# Rosenfeld equation and the integrated circular dichroism

Circular dichroism (CD) is the difference $\Delta\varepsilon=\varepsilon_{\mathrm L}-\varepsilon_{\mathrm R}$ between the molar absorption coefficients of a sample for left and right circularly polarised light. For randomly oriented molecules, the integral of $\Delta\varepsilon/\nu$ over an absorption band, with $\nu$ the frequency, is proportional to a single molecular quantity, the rotational strength. Problems 1 to 5 derive this relation and its symmetry rules. Problems 6 to 9 apply it to a model of a vacuum-UV band of 1,3-dimethylallene.

## Premises and conventions

**Molecule.** We use SI units unless Gaussian units are named. Electrons of charge $-e$ and mass $m_e$ move around clamped nuclei under the Hamiltonian $H=\sum_j\mathbf p_j^2/2m_e+U$, where $U$ is a function of the positions. Spin is left out. The ground state $|0\rangle$ is non-degenerate, and the eigenstate $|n\rangle$ lies $\hbar\omega_n$ above it. For any operator we write $X_{n0}=\langle n|X|0\rangle$.

**Moments.** The electric dipole, magnetic dipole and electric quadrupole operators are

$$\boldsymbol\mu=-e\sum_j\mathbf r_j,\qquad \mathbf m=-\frac{e}{2m_e}\sum_j\mathbf r_j\times\mathbf p_j,\qquad Q_{\alpha\beta}=-e\sum_j r_{j\alpha}r_{j\beta}.$$

Greek indices label Cartesian components and are summed when repeated. The trace of $Q$ is not removed.

**Sample.** The sample is a dilute gas of independent, randomly oriented molecules in their ground state. Its refractive index is set to 1, and no static field is applied.

**Light.** The unit vectors $\hat{\mathbf v},\hat{\mathbf w},\hat{\mathbf k}$ form a right-handed orthogonal triad, and the wave vector is $\mathbf k=k\hat{\mathbf k}$ with $k=\omega/c$ and $\omega=2\pi\nu$. The electric field is

$$\mathbf E=\operatorname{Re}\left[\mathcal E\,\mathbf u_s\,e^{i(\mathbf k\cdot\mathbf r-\omega t)}\right],\qquad \mathbf u_s=\frac{\hat{\mathbf v}+is\hat{\mathbf w}}{\sqrt2},\qquad s=\pm1.$$

We call $s=+1$ left circular (L): at a fixed point its field turns counterclockwise for an observer facing the oncoming beam. The value $s=-1$ is right circular (R). The field is weak enough for first-order perturbation theory. The wavelength is long compared with the molecule, so that $k|\mathbf r_j|\ll1$ for an origin inside the molecule.

## Problem 1. The absorption cross section

Find the cross section of the transition $0\to n$ for a molecule of fixed orientation, keeping the spatial phase of the wave.

**Solution.** In the Coulomb gauge $\mathbf E=-\partial\mathbf A/\partial t$, so the vector potential is

$$\mathbf A=\operatorname{Re}\left[\frac{\mathcal E}{i\omega}\,\mathbf u_s\,e^{i(\mathbf k\cdot\mathbf r-\omega t)}\right].$$

Replacing $\mathbf p_j$ by $\mathbf p_j+e\mathbf A(\mathbf r_j)$ gives, to first order in the field, the perturbation $(e/m_e)\sum_j\mathbf A(\mathbf r_j)\cdot\mathbf p_j$. Its part that drives absorption is $-\tfrac12\mathcal E\,T\,e^{-i\omega t}$, where

$$T=\frac{ie}{m_e\omega}\sum_j e^{i\mathbf k\cdot\mathbf r_j}\,\mathbf u_s\cdot\mathbf p_j.\tag{1}$$

For times that span many optical periods without depleting the ground state, Fermi's golden rule gives the rate

$$W=\frac{\pi\mathcal E^2}{2\hbar^2}\,|T_{n0}|^2\,\delta(\omega-\omega_n).$$

The cross section is the absorbed power $\hbar\omega W$ divided by the intensity $\tfrac12\epsilon_0c\,\mathcal E^2$:

$$\sigma_s(\omega)=\frac{\pi\omega}{\epsilon_0\hbar c}\,|T_{n0}|^2\,\delta(\omega-\omega_n).\tag{2}$$

The delta function lets us set $\omega=\omega_n$ inside $T_{n0}$.

## Problem 2. Expansion to first order in the wave vector

Put $e^{i\mathbf k\cdot\mathbf r}=1+i\mathbf k\cdot\mathbf r$ in (1) and express $T_{n0}$ through the three moments.

**Solution.** Since $U$ commutes with the positions, $\mathbf p_j=(im_e/\hbar)[H,\mathbf r_j]$. Between eigenstates of $H$ this becomes

$$(\mathbf p_j)_{n0}=im_e\omega_n\,(\mathbf r_j)_{n0}.\tag{3}$$

The zeroth-order term of (1) is therefore $\mathbf u_s\cdot\boldsymbol\mu_{n0}$.

The first-order term is $-(e/m_e\omega)\sum_j(\mathbf k\cdot\mathbf r_j)(\mathbf u_s\cdot\mathbf p_j)$. Because $\mathbf k\cdot\mathbf u_s=0$, a component along $\mathbf k$ commutes with a component along $\mathbf u_s$. For each electron we split the product into an antisymmetric and a symmetric part:

$$(\mathbf k\cdot\mathbf r)(\mathbf u_s\cdot\mathbf p)=\tfrac12(\mathbf k\times\mathbf u_s)\cdot(\mathbf r\times\mathbf p)+\tfrac12\left[(\mathbf k\cdot\mathbf r)(\mathbf u_s\cdot\mathbf p)+(\mathbf k\cdot\mathbf p)(\mathbf u_s\cdot\mathbf r)\right].$$

The antisymmetric part contains the angular momentum and contributes $(\hat{\mathbf k}\times\mathbf u_s)\cdot\mathbf m_{n0}/c$. The square bracket equals $(im_e/\hbar)[H,(\mathbf k\cdot\mathbf r)(\mathbf u_s\cdot\mathbf r)]$, so its matrix element is $im_e\omega_n$ times that of $(\mathbf k\cdot\mathbf r)(\mathbf u_s\cdot\mathbf r)$. Collecting the three contributions gives

$$T_{n0}=\mathbf u_s\cdot\boldsymbol\mu_{n0}+\frac1c(\hat{\mathbf k}\times\mathbf u_s)\cdot\mathbf m_{n0}+\frac{i\omega_n}{2c}\,\hat k_\beta\,(Q_{\beta\gamma})_{n0}\,u_{s\gamma}.\tag{4}$$

The magnetic dipole and the electric quadrupole arise at the same order in $k$, so both are carried into the next step.

## Problem 3. The orientational average

Average $|T_{n0}|^2$ over all orientations, to first order in $k$, and find the difference between left and right circular light.

**Solution.** From $\hat{\mathbf k}\times\hat{\mathbf v}=\hat{\mathbf w}$ and $\hat{\mathbf k}\times\hat{\mathbf w}=-\hat{\mathbf v}$ we get $\hat{\mathbf k}\times\mathbf u_s=-is\,\mathbf u_s$. The two dipole terms of (4) then combine into

$$\mathbf u_s\cdot\left(\boldsymbol\mu_{n0}-\frac{is}{c}\,\mathbf m_{n0}\right).\tag{5}$$

Averaging over molecular orientations is equivalent to holding the molecule fixed and rotating the triad of the light. We mark this average with an overbar. An averaged tensor is invariant under proper rotations, so at rank two it is a multiple of $\delta_{\alpha\beta}$ and at rank three a multiple of the Levi-Civita symbol $\epsilon_{\alpha\beta\gamma}$. The contractions $\mathbf u_s^*\cdot\mathbf u_s=1$ and $\mathbf u_s^*\cdot(\hat{\mathbf k}\times\mathbf u_s)=-is$ fix the multiples:

$$\overline{u_{s\alpha}^*u_{s\beta}}=\frac13\,\delta_{\alpha\beta},\qquad \overline{u_{s\alpha}^*\hat k_\beta u_{s\gamma}}=-\frac{is}{6}\,\epsilon_{\alpha\beta\gamma}.$$

The cross term between the electric dipole and the quadrupole is thus proportional to $\epsilon_{\alpha\beta\gamma}(\mu_\alpha)_{0n}(Q_{\beta\gamma})_{n0}$. It vanishes, because $Q_{\beta\gamma}$ is symmetric in the two indices in which $\epsilon_{\alpha\beta\gamma}$ is antisymmetric.

Products of two factors taken from $\mathbf m$ and $Q$ are of second order in $k$ and are dropped. What remains comes from the square of (5). With $\boldsymbol\mu_{n0}^*=\boldsymbol\mu_{0n}$ and $\operatorname{Re}(-iz)=\operatorname{Im}z$,

$$\overline{|T_{n0}|^2}=\frac13\left(D_{0n}+\frac{2s}{c}\,R_{0n}\right).\tag{6}$$

Here $D_{0n}=|\boldsymbol\mu_{n0}|^2$ is the dipole strength, and the rotational strength is given by the **Rosenfeld equation**

$$R_{0n}=\operatorname{Im}\left(\langle0|\boldsymbol\mu|n\rangle\cdot\langle n|\mathbf m|0\rangle\right).\tag{7}$$

The left-minus-right difference of (6) is $4R_{0n}/3c$. A positive rotational strength therefore means that left circular light is absorbed more strongly. The arbitrary phases of $|0\rangle$ and $|n\rangle$ cancel in (7), since each state appears once as a bra and once as a ket.

## Problem 4. From the band integral to the rotational strength

Let the electronic transition be spread over vibronic lines $v$ at frequencies $\omega_v$, all starting from one vibrational level. Assume that each line obeys (2) and (6), with both electronic moments multiplied by the same vibrational overlap $F_v$ (the Condon approximation). Express $R_{0n}$ and $D_{0n}$ as integrals over the band.

**Solution.** Line $v$ has the strengths $|F_v|^2D_{0n}$ and $|F_v|^2R_{0n}$. Completeness of the vibrational states of the upper electronic state gives $\sum_v|F_v|^2=1$. The band shape $\rho(\omega)=\sum_v|F_v|^2\delta(\omega-\omega_v)$ therefore has unit area. It keeps that area when each delta function is replaced by a normalised profile.

The molar absorption coefficient is defined by the Beer–Lambert law, with transmittance $10^{-\varepsilon C\ell}$ at molar concentration $C$ and path length $\ell$. The same transmittance is $\exp(-\sigma N_AC\ell)$, so $\varepsilon=N_A\sigma/\ln10$. From here on $\varepsilon$ denotes the mean $(\varepsilon_{\mathrm L}+\varepsilon_{\mathrm R})/2$. Inserting (6) into (2) gives

$$\Delta\varepsilon=\frac{R_{0n}}{K_R}\,\omega\rho(\omega),\qquad \varepsilon=\frac{D_{0n}}{K_D}\,\omega\rho(\omega),\tag{8}$$

with the constants

$$K_R=\frac{3\epsilon_0\hbar c^2\ln10}{4\pi N_A},\qquad K_D=\frac{4K_R}{c}.$$

Dividing by $\omega$ and integrating removes the band shape:

$$R_{0n}=K_R\int_{\text{band}}\frac{\Delta\varepsilon}{\nu}\,d\nu,\qquad D_{0n}=K_D\int_{\text{band}}\frac{\varepsilon}{\nu}\,d\nu.\tag{9}$$

The ratio $d\nu/\nu$ is the same for frequency, angular frequency, wavenumber and photon energy, so any of them may serve as the variable.

In Gaussian units the electric moment is $\boldsymbol\mu/\sqrt{4\pi\epsilon_0}$ and the magnetic moment is $\mathbf m/(c\sqrt{4\pi\epsilon_0})$. The Gaussian rotational strength is then

$$R^{\mathrm G}_{0n}=\frac{R_{0n}}{4\pi\epsilon_0c}=\frac{3hc\ln10}{32\pi^3N_A}\int_{\text{band}}\frac{\Delta\varepsilon}{\nu}\,d\nu.\tag{10}$$

With $\Delta\varepsilon$ and $\varepsilon$ in L mol⁻¹ cm⁻¹, the numerical value of the integral is multiplied by

- 7.660 × 10⁻⁵⁴ C² m³ s⁻¹ to give $R_{0n}$,
- 2.296 × 10⁻³⁹ erg cm³ (the same unit as esu² cm²) to give $R^{\mathrm G}_{0n}$,
- 0.009186 debye² to give $D_{0n}$.

The two spectra in (8) share one shape. Their ratio, the dissymmetry factor, is therefore constant across an isolated band:

$$g=\frac{\Delta\varepsilon}{\varepsilon}=\frac{4R_{0n}}{cD_{0n}}.\tag{11}$$

## Problem 5. Origin, symmetry and sum rule

Show that (a) $R_{0n}$ does not depend on the origin, (b) the rotational strength of an energy level vanishes if the molecule has an improper axis, and (c) the rotational strengths of all transitions from the ground state add to zero.

**Solution.** (a) Moving the origin to $\mathbf b$ replaces $\mathbf r_j$ by $\mathbf r_j-\mathbf b$. The operator $\boldsymbol\mu$ changes by a constant, which has no matrix element between orthogonal states. By (3), the magnetic transition moment becomes

$$\mathbf m_{n0}-\frac{i\omega_n}{2}\,\mathbf b\times\boldsymbol\mu_{n0}.$$

The change in (7) is $-\tfrac12\omega_n\operatorname{Re}[\mathbf b\cdot(\boldsymbol\mu_{n0}\times\boldsymbol\mu_{n0}^*)]$. The cross product of a vector with its complex conjugate is purely imaginary, so this change is zero.

(b) Let $S$ be the unitary operator of an improper rotation, and let $O$ be its orthogonal matrix, with $\det O=-1$. Positions and momenta transform with $O$, and their cross product acquires the extra factor $\det O$:

$$S^\dagger\boldsymbol\mu S=O\boldsymbol\mu,\qquad S^\dagger\mathbf mS=-O\mathbf m.$$

Let $P$ project onto all states of one excited energy level. The summed rotational strength of that level is $\operatorname{Im}\langle0|\mu_\alpha Pm_\alpha|0\rangle$. If $S$ commutes with $H$, it commutes with $P$ and multiplies the non-degenerate ground state by a phase. Orthogonality of $O$ then gives

$$\langle0|\mu_\alpha Pm_\alpha|0\rangle=\langle0|S^\dagger\mu_\alpha Pm_\alpha S|0\rangle=-\langle0|\mu_\alpha Pm_\alpha|0\rangle=0.$$

Thus $R_{0n}=0$ for a non-degenerate excited state, and the sum over a degenerate level is zero. The proof covers every improper axis, including the mirror plane $S_1$ and the inversion centre $S_2$.

If the molecule has no improper axis, $SHS^\dagger$ describes its mirror image, the other enantiomer, with eigenstates $S|n\rangle$. The same transformation rules show that the two enantiomers have equal energies, equal dipole strengths and opposite rotational strengths.

(c) Closure over a complete set of eigenstates, including any continuum, gives

$$\sum_{n\ne0}R_{0n}=\operatorname{Im}\left[\langle0|\boldsymbol\mu\cdot\mathbf m|0\rangle-\boldsymbol\mu_{00}\cdot\mathbf m_{00}\right]=0.\tag{12}$$

Both terms in the bracket are real. The second is a product of expectation values of Hermitian operators. The first is real because each component of the angular momentum commutes with the same component of the position, which makes $\boldsymbol\mu\cdot\mathbf m$ Hermitian.

## Problem 6. A two-oscillator model of 1,3-dimethylallene

We represent CH₃–CH=C=CH–CH₃ by a model with one electron oscillator for each double bond. The C=C=C axis is $z$, and the oscillators are centred at $\mathbf a_1=-\tfrac12d\,\hat{\mathbf z}$ and $\mathbf a_2=+\tfrac12d\,\hat{\mathbf z}$. Each is assumed to be tilted from the axis by an angle $\theta$ towards the methyl group at its end:

$$\mathbf t_1=(\sin\theta,\,0,\,-\cos\theta),\qquad \mathbf t_2=(\sin\theta\cos\varphi,\,\sin\theta\sin\varphi,\,\cos\theta).$$

The twist $\varphi$ between the two end planes is measured in the right-handed sense about $+z$. Electron $j$ has position $\mathbf a_j+x_j\mathbf t_j$ and momentum $p_j\mathbf t_j$. With a coupling constant $|\kappa|<1$, the Hamiltonian is

$$H=\frac{p_1^2+p_2^2}{2m_e}+\frac12m_e\omega_0^2\left(x_1^2+x_2^2+2\kappa x_1x_2\right).$$

Find the transition frequencies, dipole strengths and rotational strengths.

**Solution.** Equation (3) holds for this Hamiltonian. Reordering a position and a momentum component adds a constant, which has no matrix element between different states, so (4) holds as well.

The normal coordinates $(x_1\pm x_2)/\sqrt2$ have the frequencies $\omega_\pm=\omega_0\sqrt{1\pm\kappa}$. Let $|\pm\rangle$ be the state with one quantum in the corresponding mode. The matrix element of a normal coordinate between $|0\rangle$ and its one-quantum state is $\xi_\pm=\sqrt{\hbar/2m_e\omega_\pm}$. The two sites therefore carry the real transition dipoles

$$\boldsymbol\mu_1=-\frac{e\xi_\pm}{\sqrt2}\,\mathbf t_1,\qquad \boldsymbol\mu_2=\mp\frac{e\xi_\pm}{\sqrt2}\,\mathbf t_2.$$

The total transition dipole is $\boldsymbol\mu_1+\boldsymbol\mu_2$, and its square is

$$D_\pm=e^2\xi_\pm^2\left[1\pm\left(\sin^2\theta\cos\varphi-\cos^2\theta\right)\right].\tag{13}$$

Since $\mathbf t_j\times\mathbf t_j=0$, electron $j$ has the angular momentum $\mathbf a_j\times\mathbf t_j\,p_j$. Equation (3) then gives

$$\mathbf m_{\pm0}=\frac{i\omega_\pm}{2}\sum_j\mathbf a_j\times\boldsymbol\mu_j=\frac{i\omega_\pm d}{4}\,\hat{\mathbf z}\times(\boldsymbol\mu_2-\boldsymbol\mu_1).\tag{14}$$

In the scalar product (7), the triple products that contain the same site twice vanish, and the two mixed ones are equal:

$$R_\pm=-\frac{\omega_\pm d}{2}\,\hat{\mathbf z}\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2).\tag{15}$$

We insert $\hat{\mathbf z}\cdot(\mathbf t_1\times\mathbf t_2)=\sin^2\theta\sin\varphi$ and $\omega_\pm\xi_\pm^2=\hbar/2m_e$. With the Bohr magneton $\mu_B=e\hbar/2m_e$, the result is

$$R_\pm=\mp\frac14\,e\,d\,\mu_B\sin^2\theta\,\sin\varphi.\tag{16}$$

The dipole operator is linear in the coordinates, so these two states exhaust the sum (12), and indeed $R_++R_-=0$. For $\theta=0$, $\varphi=0$ or $\varphi=\pi$, the $xz$ plane is a mirror plane of the model and (16) vanishes. Reflection in that plane turns $\varphi$ into $-\varphi$ and reverses both signs, as Problem 5 requires.

## Problem 7. What the quadrupole does before averaging

For the model, find the left-minus-right difference $\Delta|T|^2$ at a fixed beam direction without splitting the amplitude into multipoles. Recover the average $4R_\pm/3c$, and separate the magnetic and quadrupole contributions for a beam along $z$.

**Solution.** The first-order phase factor of electron $j$ is $1+i\mathbf k\cdot\mathbf a_j+i(\mathbf k\cdot\mathbf t_j)x_j$. Its last term leads to the operator $x_jp_j$, which changes the number of quanta by an even number and cannot reach $|\pm\rangle$. Hence

$$T_{\pm0}=\sum_j(1+i\mathbf k\cdot\mathbf a_j)\,\mathbf u_s\cdot\boldsymbol\mu_j.$$

The definition of $\mathbf u_s$ gives

$$u_{s\alpha}^*u_{s\beta}=\tfrac12\left(\delta_{\alpha\beta}-\hat k_\alpha\hat k_\beta+is\,\epsilon_{\alpha\beta\gamma}\hat k_\gamma\right).$$

The square of a single site term is thus independent of $s$. To first order in $k$, the interference term between the sites is $2\operatorname{Re}[(1+ikd\,\hat k_z)(\mathbf u_s^*\cdot\boldsymbol\mu_1)(\mathbf u_s\cdot\boldsymbol\mu_2)]$. Subtracting its value at $s=-1$ from that at $s=+1$ leaves

$$\Delta|T|^2=-2kd\,\hat k_z\,\hat{\mathbf k}\cdot(\boldsymbol\mu_1\times\boldsymbol\mu_2).\tag{17}$$

The average of $\hat k_\alpha\hat k_\beta$ is $\delta_{\alpha\beta}/3$. With (15), the average of (17) is therefore $4R_\pm/3c$, in agreement with Problem 3.

To isolate the magnetic contribution, we keep the origin midway between the sites and write $\mathbf m_{\pm0}=i\mathbf m'$ with $\mathbf m'$ real. Expression (5) becomes $\mathbf u_s\cdot(\boldsymbol\mu_{\pm0}+s\mathbf m'/c)$, and its square contributes

$$\Delta|T|^2_{\text{mag}}=\frac2c\left[R_\pm-(\hat{\mathbf k}\cdot\boldsymbol\mu_{\pm0})(\hat{\mathbf k}\cdot\mathbf m')\right].$$

By (14), $\mathbf m'$ is perpendicular to $z$. For a beam along $z$ the magnetic contribution is thus $2R_\pm/c$, while (17) gives the total $4R_\pm/c$. The quadrupole supplies the other half. For a beam perpendicular to $z$ the total is zero, so the quadrupole contribution cancels the magnetic one. The absence of $Q$ from (7) is a consequence of the orientational average.

## Problem 8. Strengths of the vacuum-UV bands

Take the assumed parameters $\hbar\omega_0$ = 7.0 eV, $\kappa$ = 0.1, $d$ = 0.13 nm, $\theta$ = 20° and $\varphi$ = 90°. The last choice makes the two end planes perpendicular. All results below belong to this model and are not measured properties of 1,3-dimethylallene. Check the long-wavelength premise, and find the strengths and band integrals.

**Solution.** The lengths that enter the phase are the separation $d$ and the oscillation amplitudes $\xi_\pm$. With $k_\pm=\omega_\pm/c$, the upper transition has $k_+d$ = 0.00484 and $k_+\xi_+$ = 0.00268. Both are small compared with 1, and the values for the lower transition are smaller still.

Equations (13) and (16) give the strengths, (10) the Gaussian value, (11) the dissymmetry factors and (9) the integrals.

| Quantity | Lower band (−) | Upper band (+) |
|---|---|---|
| Photon energy (eV) | 6.64 | 7.34 |
| Wavelength (nm) | 187 | 169 |
| $D$ (debye²) | 24.9 | 1.40 |
| $R$ (C² m³ s⁻¹) | 5.65 × 10⁻⁵⁴ | −5.65 × 10⁻⁵⁴ |
| $R^{\mathrm G}$ (erg cm³) | 1.69 × 10⁻³⁹ | −1.69 × 10⁻³⁹ |
| $g$ | 2.72 × 10⁻⁴ | −0.00484 |
| $\int\varepsilon\,d\nu/\nu$ (L mol⁻¹ cm⁻¹) | 2710 | 152 |
| $\int\Delta\varepsilon\,d\nu/\nu$ (L mol⁻¹ cm⁻¹) | 0.737 | −0.737 |

At this twist, (11), (13) and (16) reduce to

$$g_-=k_-d\,\frac{\sin^2\theta}{1+\cos^2\theta},\qquad g_+=-k_+d.$$

The dissymmetry factors are thus proportional to the expansion parameter $kd$. In the lower transition the axial components of the two site dipoles add, and in the upper one they cancel. The two rotational strengths have equal magnitude, so the upper band, with the smaller dipole strength, has the larger $|g|$.

## Problem 9. The CD spectrum and its integral

Give each band of the model a normalised Gaussian shape $G_\pm(E)$ in the photon energy $E$, centred at $E_\pm=\hbar\omega_\pm$, with an assumed standard deviation $\Gamma$ = 0.2 eV. Integrals over the Gaussians extend over the whole real axis unless a limit is given.

(a) Find $\Delta\varepsilon$ at the two band centres.

(b) Find the rotational strength obtained by applying (9) to the positive lobe of the spectrum.

(c) An ideal gas of the model molecules at 50 Pa and 300 K fills a cell of length 1 cm. A fraction $f$ = 0.9 of the molecules has the twist of Problem 8, and the rest are mirror images. Find the absorbance and its left-minus-right difference at $E_-$.

**Solution.** (a) The two bands add. Equation (8) and $R_+=-R_-$ give

$$\Delta\varepsilon(E)=\frac{R_-}{K_R}\,E\,[G_-(E)-G_+(E)],\qquad G_\pm(E)=\frac{e^{-(E-E_\pm)^2/2\Gamma^2}}{\Gamma\sqrt{2\pi}}.$$

The spectrum is positive below the midpoint $\bar E=(E_++E_-)/2$ and negative above it. Its values are 9.75 L mol⁻¹ cm⁻¹ at $E_-$ and −10.8 L mol⁻¹ cm⁻¹ at $E_+$.

(b) The splitting is $\Delta E=E_+-E_-$ = 0.701 eV. Put $\eta=\operatorname{erf}[\Delta E/(2\sqrt2\,\Gamma)]$. The area of $G_-$ below $\bar E$ is $(1+\eta)/2$, and that of $G_+$ is $(1-\eta)/2$. Their difference gives

$$K_R\int_{-\infty}^{\bar E}\frac{\Delta\varepsilon}{E}\,dE=R_-\operatorname{erf}\left(\frac{\Delta E}{2\sqrt2\,\Gamma}\right).\tag{18}$$

Here $\eta$ = 0.920, and the integral over the positive lobe is 0.679 L mol⁻¹ cm⁻¹. Equation (10) converts it to 1.56 × 10⁻³⁹ erg cm³, compared with the full $R_-^{\mathrm G}$ = 1.69 × 10⁻³⁹ erg cm³. Doubling $\Gamma$ lowers the recovered fraction to 0.619. Overlapping bands of opposite sign cancel in part, so (9) returns the strength of one transition when the integrand is that transition's own contribution. The negative lobe has the opposite integral, and the integral over both lobes is zero, as (12) requires.

The partial cancellation expressed by (18) is seen in the plot of $\Delta\varepsilon(E)$ and its two contributions, drawn for the parameters of Problem 8 and $\Gamma$ = 0.2 eV. The sum follows each band on its outer flank but passes through zero at $\bar E$ = 6.99 eV, where the two contributions are equal and opposite. With $\Gamma$ doubled, the lobes are lower and their extrema lie farther apart, although $R_\pm$ and $E_\pm$ are unchanged.

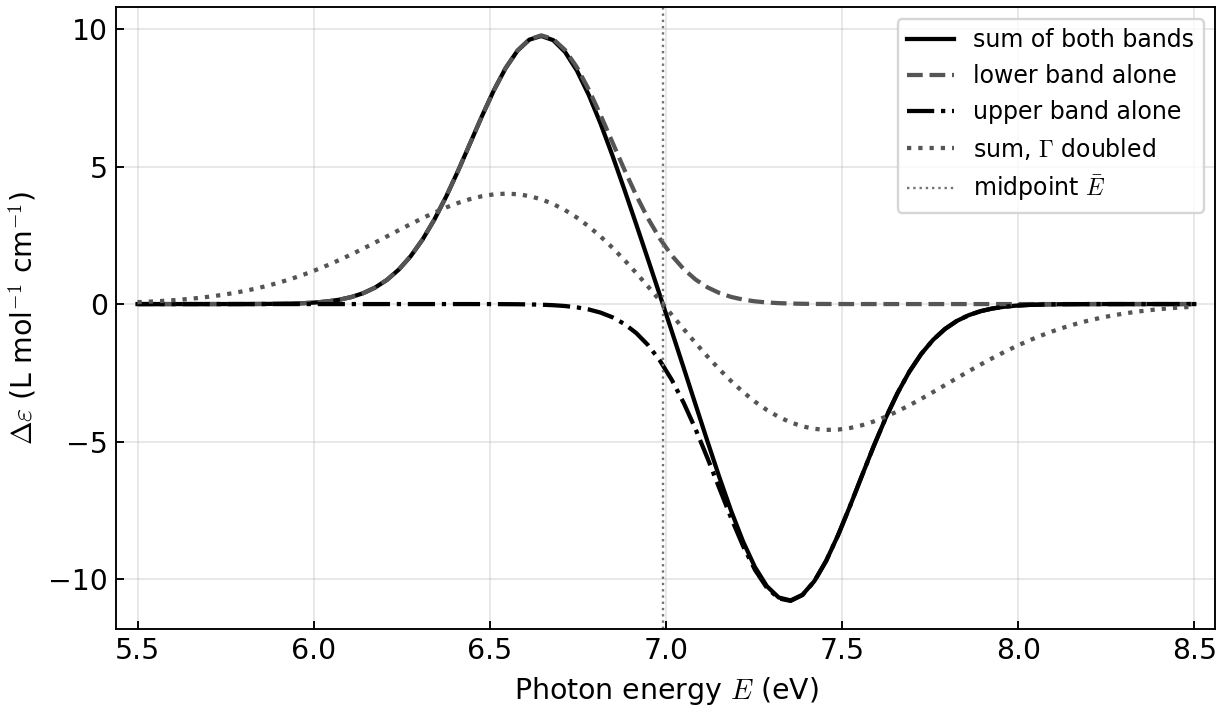

(c) The concentration is $C=p/(N_Ak_BT_{\text{gas}})$ = 0.0200 mol m⁻³, where $p$ and $T_{\text{gas}}$ are the pressure and temperature. By (8), the mean absorption coefficient is $\varepsilon=E\,(D_-G_-+D_+G_+)/K_D$, which equals 3.59 × 10⁴ L mol⁻¹ cm⁻¹ at $E_-$. The two enantiomers have equal $\varepsilon$ and opposite $\Delta\varepsilon$, so the absorbance and its difference are

$$A=\varepsilon C\ell,\qquad \Delta A=(2f-1)\,\Delta\varepsilon\,C\ell.$$

At $E_-$ the model gives $A$ = 0.721 and $\Delta A$ = 1.56 × 10⁻⁴. Every CD band integral of the mixture is the pure-enantiomer value multiplied by the enantiomeric excess $2f-1$, and it vanishes for the racemic mixture, $f=1/2$.